# Second-order removal energies of lithium 2s and 2p

## Problem

A lithium atom has a fixed point nucleus of charge $Z=3$, a closed $1s^2$ core and one valence electron in the orbital $v=2s$ or $2p$. Lengths are in units of the Bohr radius $a_0$ and energies in hartrees, with $E_h$ = 27.2114 eV. In these units the nonrelativistic Hamiltonian is

$$H=\sum_i h(i)+\sum_{i<j}\frac1{r_{ij}},\qquad h=-\frac12\nabla^2-\frac Zr .$$

As a model, restrict the electrons to orbitals $P(r)Y_{\ell\mu}/r$ times a spin function, with all $\mu$ and both spins. Each $P$ is a combination of those of the following normalised functions that carry its $\ell$:

$$f_i(r)=\sqrt{\frac{(2\zeta_i)^{2\nu_i+1}}{(2\nu_i)!}}\;r^{\nu_i}e^{-\zeta_i r}.$$

The exponents are assumed parameters, so the numerical results belong to this model.

| Function | $\ell$ | $\nu_i$ | $\zeta_i$ in $a_0^{-1}$ |
|---|---|---|---|
| $f_1$ | 0 | 1 | 2.7 |
| $f_2$ | 0 | 2 | 0.65 |
| $f_3$ | 1 | 2 | 0.5 |
| $f_4$ | 1 | 2 | 2.0 |
| $f_5$ | 2 | 3 | 1.8 |

Define $E_v=E(\text{atom in state }v)-E(\text{ion})$, so that the removal energy is $I_v=-E_v$.

1. Starting from the Hartree–Fock potential of the ion, show that $E_v$ has no first-order correction, and derive the second-order correction.
2. Reduce the result to radial integrals for a $1s^2$ core.
3. Find $I_{2s}$, $I_{2p}$ and the $2s$–$2p$ interval through second order.

At each **Predict**, write down your answer before reading on.

## Step 1. Split the Hamiltonian

Let $a,b$ label core spin orbitals, $m,n$ all spin orbitals outside the core, *including* $v$, and $i,j,p,q$ any spin orbitals. With spin sums included in the integration, define

$$g_{ijpq}=\iint\frac{\phi_i^*(1)\phi_j^*(2)\phi_p(1)\phi_q(2)}{r_{12}}\,d1\,d2,\qquad \tilde g_{ijpq}=g_{ijpq}-g_{ijqp}.$$

The frozen-core potential, called $V^{N-1}$ because it is built from the $N-1$ core electrons, has the matrix elements

$$U_{ij}=\sum_a\tilde g_{iaja}.$$

Choose the orbitals as eigenvectors of $F=h+U$ in the model space, with eigenvalues $\varepsilon_i$. Then $H=H_0+V$, where

$$H_0=\sum_iF(i),\qquad V=\sum_{i<j}\frac1{r_{ij}}-\sum_iU(i).$$

The unperturbed ion is the core determinant. The unperturbed atom is the same determinant with $v$ added, so $E_v^{(0)}=\varepsilon_v$.

The $2(2\ell+1)$ atomic determinants of one valence subshell form a single doublet term. Since $H_0$ and $V$ commute with the total orbital angular momentum and the total spin, $V$ neither mixes nor splits them. Nondegenerate Rayleigh–Schrödinger theory therefore applies to each.

> **Predict.** The valence electron repels the core electrons. Does this shift $E_v$ in first order?

For a determinant, the first-order energy is

$$\langle V\rangle=\frac12\sum_{i,j\ \rm occupied}\tilde g_{ijij}-\sum_{i\ \rm occupied}U_{ii}.$$

Subtracting the ion's value from the atom's leaves the terms that contain $v$:

$$E_v^{(1)}=\sum_a\tilde g_{vava}-U_{vv}=0 .$$

The direct and exchange interactions with the core are already contained in $\varepsilon_v$.

## Step 2. List the excitations

Each excited determinant $\Phi'$ contributes $-|\langle\Phi'|V|\Phi\rangle|^2/\Delta$ to the second-order energy of $\Phi$, where $\Delta$ is its excitation energy under $H_0$. By the Slater–Condon rules, a single replacement $i\to p$ has the matrix element

$$\sum_{j\ \rm occupied}\tilde g_{pjij}-U_{pi},$$

a double replacement $ij\to pq$ has $\tilde g_{pqij}$, and higher replacements have zero.

In the ion the single replacements vanish by the definition of $U$. The double replacements give

$$E^{(2)}_{\rm ion}=-\frac14\sum_{abmn}\frac{|\tilde g_{mnab}|^2}{\varepsilon_m+\varepsilon_n-\varepsilon_a-\varepsilon_b},$$

where the factor $1/4$ compensates for counting both orders of each pair.

> **Predict.** Do the single replacements also vanish in the atom?

Those of the valence electron do, because $\tilde g_{mvvv}=0$ and the core terms cancel against $U$. For a core electron, the sum over occupied orbitals has the extra term $j=v$, which $U$ does not cancel. The atom thus has four classes of excitation, with $m,n\ne v$ in each:

| Replacement | Matrix element | Excitation energy |
|---|---|---|
| $v\to m$ | $0$ | $\varepsilon_m-\varepsilon_v$ |
| $b\to n$ | $\tilde g_{vnvb}$ | $\varepsilon_n-\varepsilon_b$ |
| $vb\to mn$ | $\tilde g_{mnvb}$ | $\varepsilon_m+\varepsilon_n-\varepsilon_v-\varepsilon_b$ |
| $ab\to mn$ | $\tilde g_{mnab}$ | $\varepsilon_m+\varepsilon_n-\varepsilon_a-\varepsilon_b$ |

The second row is the third with $m=v$. The two rows therefore combine into one sum in which $m$ and $n$ may equal $v$:

$$A_v=-\frac12\sum_{bmn}\frac{|\tilde g_{mnvb}|^2}{\varepsilon_m+\varepsilon_n-\varepsilon_v-\varepsilon_b}.$$

The terms with $m=v$ and those with $n=v$ each supply half of the second row. The term $m=n=v$ is zero by antisymmetry.

## Step 3. Subtract the ion

> **Predict.** The fourth row has the same matrix elements and denominators as the ion's sum. Does it cancel in $E_v$? If something remains, what is its sign?

The ion can excite a core electron into $v$, while in the atom the Pauli principle blocks that excitation. The subtraction leaves the ion's terms with $m=v$ or $n=v$, with their sign reversed. These two sets are equal, so the remainder is

$$B_v=+\frac12\sum_{abm}\frac{|\tilde g_{mvab}|^2}{\varepsilon_m+\varepsilon_v-\varepsilon_a-\varepsilon_b}.$$

For positive denominators, $A_v\le0$ and $B_v\ge0$. Correlation of the valence electron with the core increases the removal energy, and the blocking of core correlation decreases it.

Now write $\tilde g_{mnvb}^*=g_{vbmn}-g_{vbnm}$ in $A_v$. Exchanging the labels $m$ and $n$ shows that the two pieces contribute equally, which cancels the factor $1/2$. Exchanging $a$ and $b$ does the same in $B_v$. Hence $E_v^{(2)}=A_v+B_v$ is

$$\boxed{E_v^{(2)}=-\sum_{bmn}\frac{g_{vbmn}\,\tilde g_{mnvb}}{\varepsilon_m+\varepsilon_n-\varepsilon_v-\varepsilon_b}+\sum_{abm}\frac{g_{abmv}\,\tilde g_{mvab}}{\varepsilon_m+\varepsilon_v-\varepsilon_a-\varepsilon_b}}$$

The premises are a closed-shell core, one valence electron, the core's Hartree–Fock orbitals for both atom and ion, and nonzero denominators.

## Step 4. Sum over spins and angles

From here on $m$ and $n$ label subshells, $c$ denotes the $1s$ orbital, and $\ell$ in the sums is the valence angular momentum. For real radial functions define

$$R^k[ij|pq]=\iint P_i(r)P_j(r)\,\frac{r_<^k}{r_>^{k+1}}\,P_p(r')P_q(r')\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. The multipole expansion is

$$\frac1{r_{12}}=\sum_{k\kappa}\frac{4\pi}{2k+1}\frac{r_<^k}{r_>^{k+1}}Y^*_{k\kappa}(1)Y_{k\kappa}(2).$$

> **Predict.** Which multipole takes an electron from $1s$ to the subshell $n$?

Since $Y_{00}$ is constant, orthogonality selects $k=\ell_n$. The spatial part of $g_{mnvb}$ is then $G\,D_{mn}$, with

$$D_{mn}=\frac{R^{\ell_n}[mv|nc]}{2\ell_n+1},\qquad G=\sqrt{4\pi}\int Y^*_{\ell_m\mu_m}Y^*_{\ell_n\mu_n}Y_{\ell\mu}\,d\Omega .$$

The real factor $G$ is symmetric in $m$ and $n$, so the exchange integral is $G\,D_{nm}$. Gaunt's formula and the orthogonality of the $3j$ symbols give

$$w_{mn}=\sum_{\mu_m\mu_n}G^2=(2\ell_m+1)(2\ell_n+1)\begin{pmatrix}\ell_m&\ell_n&\ell\\0&0&0\end{pmatrix}^2 .$$

Both core spins contribute to the direct term, whereas the exchange term requires the core spin to match the valence spin. With $\Delta_{mn}=\varepsilon_m+\varepsilon_n-\varepsilon_v-\varepsilon_c$,

$$A_v=-\sum_{mn}\frac{w_{mn}D_{mn}(2D_{mn}-D_{nm})}{\Delta_{mn}}=-\sum_{\rm pairs}\frac{w_{mn}Q_{mn}}{\Delta_{mn}} .$$

The last sum counts each unordered pair once. Its numerators are $Q_{mm}=D_{mm}^2$ and, for different subshells,

$$Q_{mn}=2\left(D_{mn}^2+D_{nm}^2-D_{mn}D_{nm}\right).$$

In $B_v$ the two core electrons have opposite spins and no orbital angular momentum. The partner of $v$ must therefore have the same $\ell$, the opposite $\mu$ and the opposite spin. Each subshell of that $\ell$ supplies one such spin orbital, and the exchange term vanishes:

$$B_v=\sum_{m:\ \ell_m=\ell}\frac{K_m^2}{\varepsilon_m+\varepsilon_v-2\varepsilon_c},\qquad K_m=\frac{R^\ell[mc|vc]}{2\ell+1}.$$

## Step 5. Find the orbitals

The same spin and angular sums give the Fock matrix for orbitals of angular momentum $\ell$:

$$F_{ij}=h_{ij}+2R^0[ij|cc]-\frac{R^\ell[ic|jc]}{2\ell+1},$$

$$h_{ij}=\int_0^\infty\left[\frac12P_i'P_j'+\left(\frac{\ell(\ell+1)}{2r^2}-\frac Zr\right)P_iP_j\right]dr .$$

Every product of two radial functions is a sum of terms $r^\sigma e^{-\alpha r}$. For two such terms, $r^\sigma e^{-\alpha r}$ and $r'^\tau e^{-\beta r'}$, integrate first over $r>r'$ and then over $r'$. This region contributes

$$T(\sigma,\alpha;\tau,\beta)=\sum_{u=0}^{\sigma-k-1}\frac{(\sigma-k-1)!}{(\sigma-k-1-u)!}\,\frac{(\sigma+\tau-1-u)!}{\alpha^{u+1}(\alpha+\beta)^{\sigma+\tau-u}}$$

to $R^k$, and the region $r<r'$ adds $T(\tau,\beta;\sigma,\alpha)$.

Let $f_2^\perp$ be $f_2$ orthogonalised to $f_1$ and normalised, and put

$$P_c=f_1\cos\theta+f_2^\perp\sin\theta,\qquad P_{2s}=-f_1\sin\theta+f_2^\perp\cos\theta .$$

> **Predict.** Which condition on $\theta$ makes these two functions eigenvectors of $F$?

The off-diagonal element $F_{c,2s}=h_{c,2s}+R^0[c\,2s|cc]$ must vanish. Because $dP_c/d\theta=P_{2s}$, this element is one quarter of the derivative of the ion's mean energy $2h_{cc}+R^0[cc|cc]$. That energy has a minimum at $\theta$ = 0.0159 rad, which fixes the core.

Diagonalising the $2\times2$ matrix $F$ for $\ell=1$ then gives $2p$ and an upper orbital $\bar p$. The function $f_5$ is the single $d$ orbital, $\bar d$.

The upper orbital $\bar p$ reaches well into the $1s$ core, whereas $2s$ and $2p$ lie mostly outside it. The figure shows the five radial functions $P(r)$ for $Z=3$ and the assumed exponents, with $\bar d$ peaking between $\bar p$ and the valence orbitals. The radial overlap of $\bar p$ with the core favours the excitation $1s\to\bar p$, which enters the largest term of $A_v$ for both valence states.

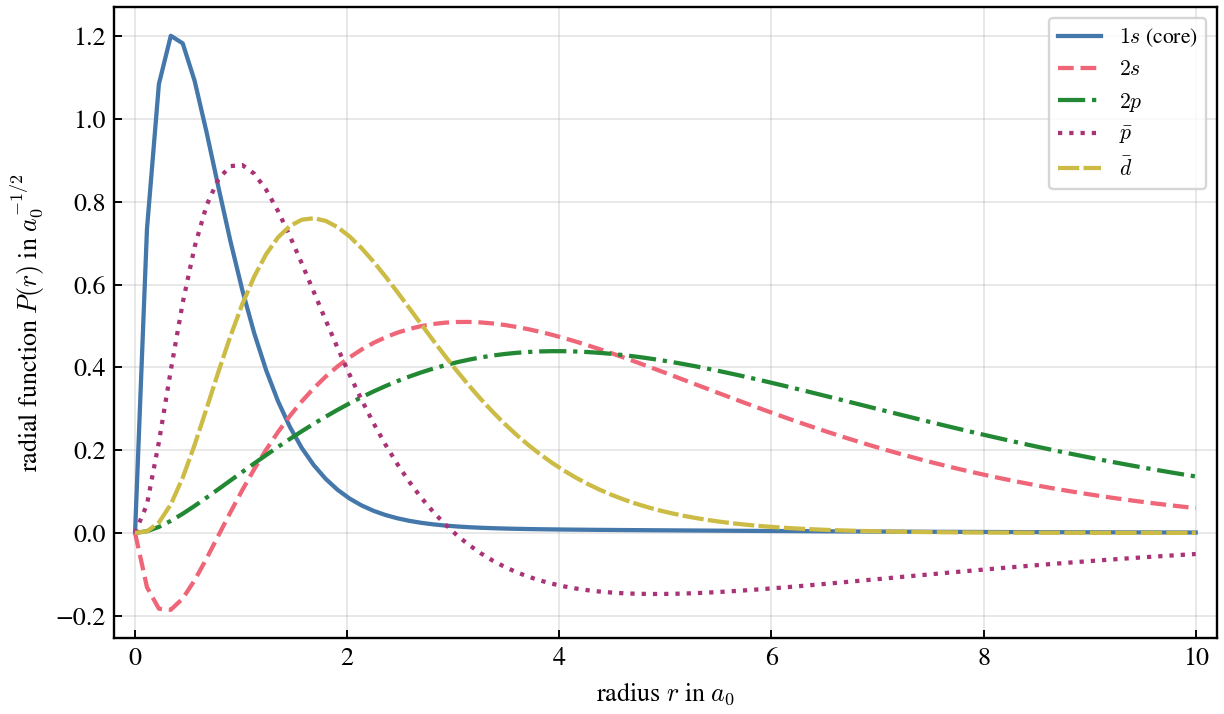

| Orbital | Functions | Coefficients | $\varepsilon$ in $E_h$ |
|---|---|---|---|
| $c=1s$ | $f_1,\ f_2$ | 0.9972, 0.0161 | -2.772129 |
| $2s$ | $f_1,\ f_2$ | -0.1845, 1.0140 | -0.194661 |
| $2p$ | $f_3,\ f_4$ | 0.9914, 0.0254 | -0.128222 |
| $\bar p$ | $f_3,\ f_4$ | -0.3707, 1.0581 | 0.861647 |
| $\bar d$ | $f_5$ | 1 | 0.993904 |

## Step 6. Evaluate the two sums

> **Predict.** Which pairs $m,n$ have nonzero weight for $v=2s$, and which for $v=2p$?

The $3j$ symbol requires the triangle condition and an even sum $\ell_m+\ell_n+\ell$. For $2s$ this admits the pairs $ss$, $pp$ and $dd$, with weights 1, 3 and 5. For $2p$ it admits $sp$ and $dp$, with weights 1 and 2.

With $D$ in millihartrees ($\mathrm mE_h$) and $\Delta$ in hartrees, each term comes out in microhartrees, since $(\mathrm mE_h)^2/E_h=\mu E_h$.

Take $v=2s$ with $m=2p$ and $n=\bar p$. The integrals are $D_{mn}$ = 17.428 $\mathrm mE_h$ and $D_{nm}$ = 2.521 $\mathrm mE_h$, so $Q_{mn}$ = 532.3 $(\mathrm mE_h)^2$. Multiplying by $-3$ and dividing by $\Delta_{mn}$ = 3.7002 $E_h$ gives -431.6 $\mu E_h$. The other rows follow in the same way.

| $v$ | $m,n$ | $w$ | $D_{mn}$ in $\mathrm mE_h$ | $D_{nm}$ in $\mathrm mE_h$ | $\Delta$ in $E_h$ | Term of $A_v$ in $\mu E_h$ |
|---|---|---|---|---|---|---|
| $2s$ | $2s,2s$ | 1 | -4.491 | same | 2.5775 | -7.8 |
| $2s$ | $2p,2p$ | 3 | 4.656 | same | 2.7103 | -24.0 |
| $2s$ | $2p,\bar p$ | 3 | 17.428 | 2.521 | 3.7002 | -431.6 |
| $2s$ | $\bar p,\bar p$ | 3 | 10.099 | same | 4.6901 | -65.2 |
| $2s$ | $\bar d,\bar d$ | 5 | 7.025 | same | 4.9546 | -49.8 |
| $2p$ | $2s,2p$ | 1 | 4.656 | -1.532 | 2.5775 | -24.2 |
| $2p$ | $2s,\bar p$ | 1 | 17.428 | -5.848 | 3.5673 | -246.6 |
| $2p$ | $\bar d,2p$ | 2 | 5.741 | 3.457 | 3.7660 | -26.6 |
| $2p$ | $\bar d,\bar p$ | 2 | 26.682 | 5.625 | 4.7559 | -499.2 |

> **Predict.** What fraction of the ion's $1s^2\to2s^2$ term does a $2s$ electron block? What fraction of $1s^2\to2p^2$ does a $2p$ electron block?

The configuration $2s^2$ is a single determinant, so a $2s$ electron blocks the whole term. The $2p^2$ term consists of three equal contributions, from the determinants with $(\mu\uparrow,-\mu\downarrow)$. The valence spin orbital occurs in one of them, so one third is blocked. Each $K_m^2$ accordingly enters $B_v$ with weight 1.

| $v$ | $m$ | $K_m$ in $\mathrm mE_h$ | Denominator in $E_h$ | Term of $B_v$ in $\mu E_h$ |
|---|---|---|---|---|
| $2s$ | $2s$ | 17.106 | 5.1549 | 56.8 |
| $2p$ | $2p$ | 2.508 | 5.2878 | 1.2 |
| $2p$ | $\bar p$ | 16.313 | 6.2777 | 42.4 |

## Step 7. Assemble the removal energies

> **Predict.** Add the terms for each state. Does second order bind the valence electron more strongly or less strongly?

All denominators are positive, so $A_v$ and $B_v$ have opposite signs. Blocking cancels 9.8% of $A_{2s}$ and 5.5% of $A_{2p}$, and both states become more strongly bound. Through second order,

$$I_v=-\left(\varepsilon_v+A_v+B_v\right).$$

| Quantity | $2s$ | $2p$ |
|---|---|---|
| $A_v$ in $\mu E_h$ | -578.4 | -796.5 |
| $B_v$ in $\mu E_h$ | 56.8 | 43.6 |
| $E_v^{(2)}$ in $\mu E_h$ | -521.6 | -753.0 |
| $E_v^{(2)}$ in meV | -14.2 | -20.5 |
| $-\varepsilon_v$ in eV | 5.2970 | 3.4891 |
| $I_v$ in eV | 5.3112 | 3.5096 |

The ion's energy cancels in the difference of the two atomic levels, so the $2p$ level lies above $2s$ by $I_{2s}-I_{2p}$. In the model this interval is 1.8079 eV at the frozen-core Hartree–Fock level and **1.8016 eV** through second order, with removal energies of **5.3112 eV** for $2s$ and **3.5096 eV** for $2p$.